Linear load law for elastic asperities with exponential heights

1. Premises and the single contact

Two solids pressed together at a nominal pressure P exchange heat through the spots at which their asperities touch. The solid contact conductance h is the heat flow per unit nominal area divided by the temperature jump across the joint. We find h(P) from four premises.

(a) The solids A and B are isotropic, linearly elastic half-spaces with Young's moduli E_A, E_B, Poisson ratios ν_A, ν_B and constant thermal conductivities k_A, k_B. They touch without friction or adhesion. The contact modulus E* and the harmonic mean conductivity k_s are defined by

1/E* = (1 − ν_A²)/E_A + (1 − ν_B²)/E_B,   k_s = 2k_A k_B/(k_A + k_B).   (1)

(b) One surface is flat. The other carries paraboloidal summits with a common radius of curvature R and fixed heights z. Fixed heights express that the joint is run in: earlier loading has completed any permanent change of shape. The undeformed flat lies at the level u on the same height scale, and a summit with z > u has the indentation δ = z − u.

(c) The spots are small compared with R and with their spacing. Each is treated, mechanically and thermally, as if it were alone on the two half-spaces.

(d) Heat crosses the spots by steady Fourier conduction. The gaps carry no heat, the spots have no film or boundary resistance, and thermal expansion is left out.

Under (a) to (c), Hertz's solution gives the radius a of a spot and the force f that it carries:

a = √(Rδ),   f = (4/3)E* √R δ^(3/2).   (2)

An isothermal disc of radius a on a half-space of conductivity k has the constriction resistance 1/(4ka). The two sides act in series, with the total resistance 1/(4k_A a) + 1/(4k_B a) = 1/(2k_s a). The thermal conductance g of a spot and its mechanical stiffness are therefore

g = 2k_s a,   df/dδ = 2E* a.   (3)

Both are proportional to a, so g = (k_s/E*) df/dδ for a spot of any size. Now sum over the summits on unit nominal area. The sum of g is h, and the sum of f is P. Lowering the flat increases every indentation by the same amount, and a summit just entering contact contributes nothing, because f and df/dδ vanish at δ = 0. Hence, for any distribution of heights,

h = −(k_s/E*) dP/du.   (4)

Since P grows monotonically as u falls, each pressure belongs to one position of the flat and to one conductance. Loading and unloading follow the same curve in every cycle.

2. The one-level model

Let the heights have an exponential tail of decay length s. We put z = 0 where the tail begins and write η for the number of tail summits per unit area, so that the number higher than z is η exp(−z/s) for z ≥ 0. With the flat at u ≥ 0, the number of contacts per unit area is

n = η exp(−u/s).   (5)

The number indented by more than δ is η exp[−(u + δ)/s] = n exp(−δ/s). The fraction of contacts indented by more than δ is thus exp(−δ/s), whatever the value of u. Each individual spot grows under increasing load, but new small spots enter at the rate that keeps the distribution of sizes unchanged.

The smallest model that keeps this property has a single level of indentation. It replaces the contacts by n₁ = cn identical ones per unit area, all with the indentation δ₁, where the constants c and δ₁ do not depend on u. The level represents the population in contact at a given load, and the load changes through the occupation n₁. From (2) and (3),

h = 2k_s n₁ √(Rδ₁),   P = (4/3)E* n₁ δ₁ √(Rδ₁).   (6)

The occupation and the summit radius enter both expressions through the same factor n₁√R, which cancels in the ratio:

h/P = 3k_s/(2E* δ₁).   (7)

To stand for a set of summits of fixed heights, the model must also obey (4). Its pressure is proportional to n₁ and hence to exp(−u/s), so dP/du = −P/s, and (4) requires h/P = k_s/(E* s). Comparison with (7) fixes the level and solves the model:

δ₁ = (3/2)s,   h = k_s P/(E* s).   (8)

The conductance is linear in the pressure and contains neither R nor η. The constant c is still free, since changing it is equivalent to shifting the origin of u.

The changing occupation is what produces the linear law. If n₁ is held fixed and δ₁ takes up the load, as for summits of equal height, elimination of δ₁ from (6) gives

h = 2k_s [3R n₁² P/(4E*)]^(1/3),   (9)

which follows the cube root of the pressure and depends on both the radius and the density.

3. Comparison with the full distribution

In the full exponential tail, the number of contacts per unit area with indentations between δ and δ + dδ is (n/s) exp(−δ/s) dδ. With x = δ/s and p ≥ 0, the sum of δ^p over the contacts on unit area is

n s^p ∫₀^∞ x^p exp(−x) dx = n s^p Γ(p + 1).   (10)

The conductance needs p = 1/2, the real area of contact p = 1, and the load p = 3/2. With Γ(3/2) = √π/2, Γ(2) = 1 and Γ(5/2) = 3√π/4, and with φ for the ratio of real to nominal area,

h = k_s n √(πRs),   φ = πRs n,   P = E* n s √(πRs).   (11)

Dividing the first expression by the third gives the general statement:

h = k_s P/(E* s)   for   0 < P ≤ P_max = E* η s √(πRs).   (12)

It holds under premises (a) to (d). The bound P_max expresses u ≥ 0, the condition that all touching summits belong to the exponential tail. The radius and density set this bound but have no influence on the slope h/P.

The one-level result (8) is identical with (12). The separate values of h and P agree as well if we choose

c = √(π/6) = 0.724,   (13)

because (6) with δ₁ = (3/2)s and n₁ = cn then reduces to the first and third expressions of (11).

One level suffices for the following reason. By (10), h and P are proportional to the integrals of the functions 1 and x against the same weight √x exp(−x). A single point placed at the mean of a weight, and given its total mass, integrates every linear function exactly. Here the mean is Γ(5/2)/Γ(3/2) = 3/2, which is δ₁/s. The level is therefore the mean indentation when each spot is weighted by its conductance.

4. Two levels for the count and the area

Matching h and P uses up both parameters of the one-level model. Its number of contacts is then c times the true number, and its real area πRδ₁n₁ is √(3π/8) = 1.085 times the true area. To reproduce all four quantities we need a second level.

Write the spot radius as a = t√(Rs), so that t = √x. The count, conductance, area and load are proportional to the averages of t⁰, t¹, t² and t³, which by (10) are 1, √π/2, 1 and 3√π/4. Let the fractions w₊ and w₋ of the n contacts have the reduced radii t₊ and t₋, the roots of t² − bt + q = 0. This quadratic vanishes on both levels, and so does its product with t. Averaging the two with the required moments gives

1 − (√π/2)b + q = 0,   3√π/4 − b + (√π/2)q = 0.

The solution is

b = √π/(4 − π),   q = (3π − 8)/[2(4 − π)],   t± = [b ± √(b² − 4q)]/2.   (14)

The averages of t⁰ and t¹ fix the fractions:

w₊ = (√π/2 − t₋)/(t₊ − t₋),   w₋ = 1 − w₊.   (15)

The two linear equations for b and q then ensure that the averages of t² and t³ are reproduced too. Numerically, the fraction w₋ = 0.650 has t₋ = 0.547, and the fraction w₊ = 0.350 has t₊ = 1.52. These numbers contain no parameter of the surface and do not depend on the load. The two-level model returns all of (11), and with it (12).

5. A finite set of fixed summits

The levels above cannot be replaced by a few summits of fixed height. If (12) holds over an interval of u, then (4) gives dP/du = −P/s. The pressure is then proportional to exp(−u/s), and its third derivative is negative. For a finite set, however, P is a sum of positive multiples of (z − u)^(3/2) between successive summit heights. Each of these powers has the positive third derivative (3/8)(z − u)^(−3/2). No finite set of fixed summits can therefore obey (12) throughout an interval.

To see how a finite set approaches the law, place N summits at the heights z_j = s ln[N/(j − 1/2)], with j = 1, …, N, which sample the exponential tail in equal steps of probability. At u = s ln(N/m), with m a whole number not exceeding N, there are m contacts, with the reduced indentations x_j = ln[m/(j − 1/2)]. By (2) and (3), the ratio of their conductance to the value (12) at the same pressure is

Q_m = hE* s/(k_s P) = (3/2) Σ x_j^(1/2) / Σ x_j^(3/2),   (16)

where both sums run from j = 1 to m. One contact gives Q₁ = 3/(2 ln 2) = 2.164. Three contacts give 1.276, ten give 1.082, and 100 give 1.010. Divided by m, the sums are midpoint approximations to the integrals in (10), taken in the variable exp(−x), so Q_m tends to 1 as m grows. The linear law is the limit of many fixed summits, and the one-level model represents that limit directly.

The linear law (12) rises three times as steeply as the cube-root law (9) of one fixed summit when the total conductance Σg is plotted against the total load Σf on logarithmic axes, here in units that remove R, s and the material constants. The points belong to the finite set, with m from 1 to 100. The first lies on the cube-root line, and as more summits enter contact they approach the linear law from above.

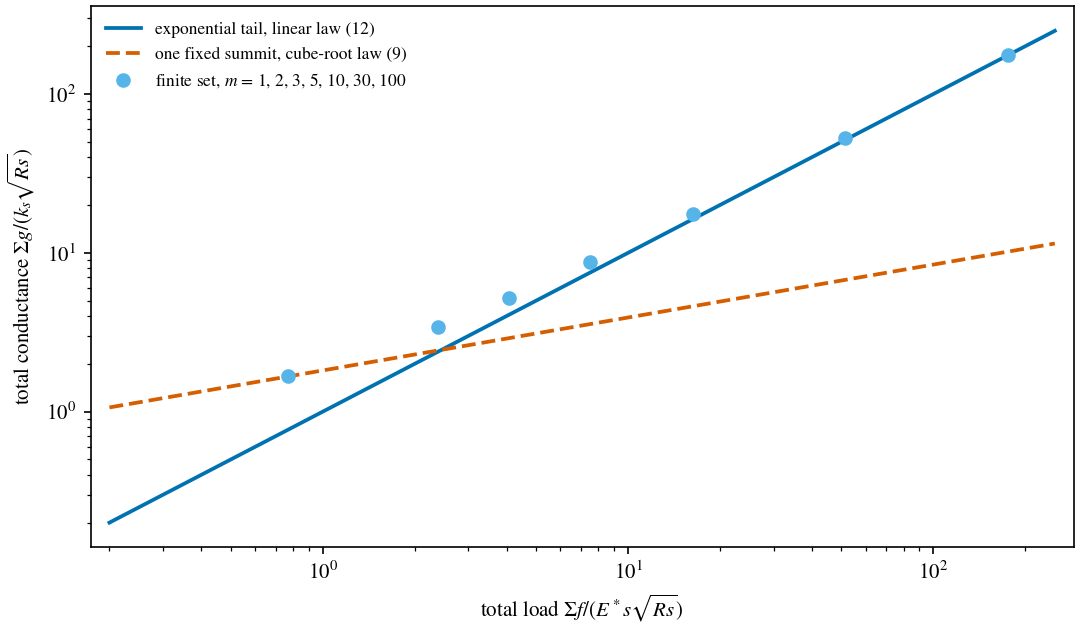

6. Repeated loading of a run-in copper cold plate

Consider a run-in copper cold plate clamped to a flat copper heat spreader. The compiled room-temperature elastic constants of copper (Blaschke) are C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. To meet premise (a), we model each part as an isotropic solid with the bulk modulus κ = (C₁₁ + 2C₁₂)/3 and a shear modulus G equal to the arithmetic mean of the Voigt and Reuss averages,

G_V = (C₁₁ − C₁₂ + 3C₄₄)/5,   G_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)].

This gives κ = 137 GPa and G = 47.5 GPa. It follows that E = 9κG/(3κ + G) = 128 GPa and ν = (3κ − 2G)/[2(3κ + G)] = 0.345. For two like solids, (1) gives E* = E/[2(1 − ν²)] = 72.5 GPa.

The other parameters are assumed: a conductivity k_s = 400 W/(m K), a decay length s = 50 nm, a summit radius R = 2 mm and a tail density η = 200 mm⁻². The results below belong to this model joint.

The single level lies at δ₁ = 75 nm. Each of its spots has the radius a₁ = 12.2 µm, carries the force f₁ = 88.7 mN and has the conductance g₁ = 9.80 mW/K. A pressure P needs n₁ = P/f₁ such spots per unit area, so that h = g₁P/f₁.

Let the clamp cycle between 0.2 and 1.0 MPa, which is below P_max = 12.8 MPa. For a nominal area S = 400 mm² and a heat flow W = 100 W, the temperature jump ΔT = W/(hS) takes the following values on both loading and unloading.

P (MPa) | n₁ (mm⁻²) | h (W m⁻² K⁻¹) | ΔT (K)
0.2 | 2.25 | 2.21 × 10⁴ | 11.3
0.5 | 5.63 | 5.52 × 10⁴ | 4.53
1.0 | 11.3 | 1.10 × 10⁵ | 2.26

Over the stroke, the flat moves by s times the logarithm of the pressure ratio, or 80.5 nm, and the conductance changes by a factor of 5. With a fixed number of equal summits, (9) would give a factor of 1.71.

At P = 0.5 MPa the two small models compare with the full distribution as follows.

Description | contacts (mm⁻²) | φ (%) | h (W m⁻² K⁻¹)
One level | 5.63 | 0.266 | 5.52 × 10⁴
Two levels | 7.79 | 0.245 | 5.52 × 10⁴
Full distribution | 7.79 | 0.245 | 5.52 × 10⁴

The spots of the two-level model have the radii 5.47 µm and 15.2 µm. For premise (c), the ratio a₁/R is 0.0061, and at the highest pressure the ratio of a₁ to the mean spacing n^(−1/2) is 0.048.

The elastic premise can be checked against an assumed limit p_Y = 500 MPa on the mean pressure of a spot. By (2), that pressure is f/(πa²) = [4E*/(3π)]√(δ/R), which equals 188 MPa at the level δ₁. It reaches p_Y at δ_Y = R[3πp_Y/(4E*)]² = 529 nm. In the full distribution, the summits indented beyond δ_Y carry the share Γ(5/2, δ_Y/s)/Γ(5/2) = 0.076 % of the load, where Γ(5/2, x) is the upper incomplete gamma function. This share does not depend on the pressure, because the distribution of indentations does not.

Within the range of (12), multiplying R by 4 doubles a₁, f₁ and g₁ and halves the number of spots at a given pressure, which leaves h unchanged. Doubling η moves the flat outward by s ln 2 and leaves the population of contacts as it was. Halving s doubles h, so for given solids and a given clamping pressure the decay length is the property of the surface that sets the conductance.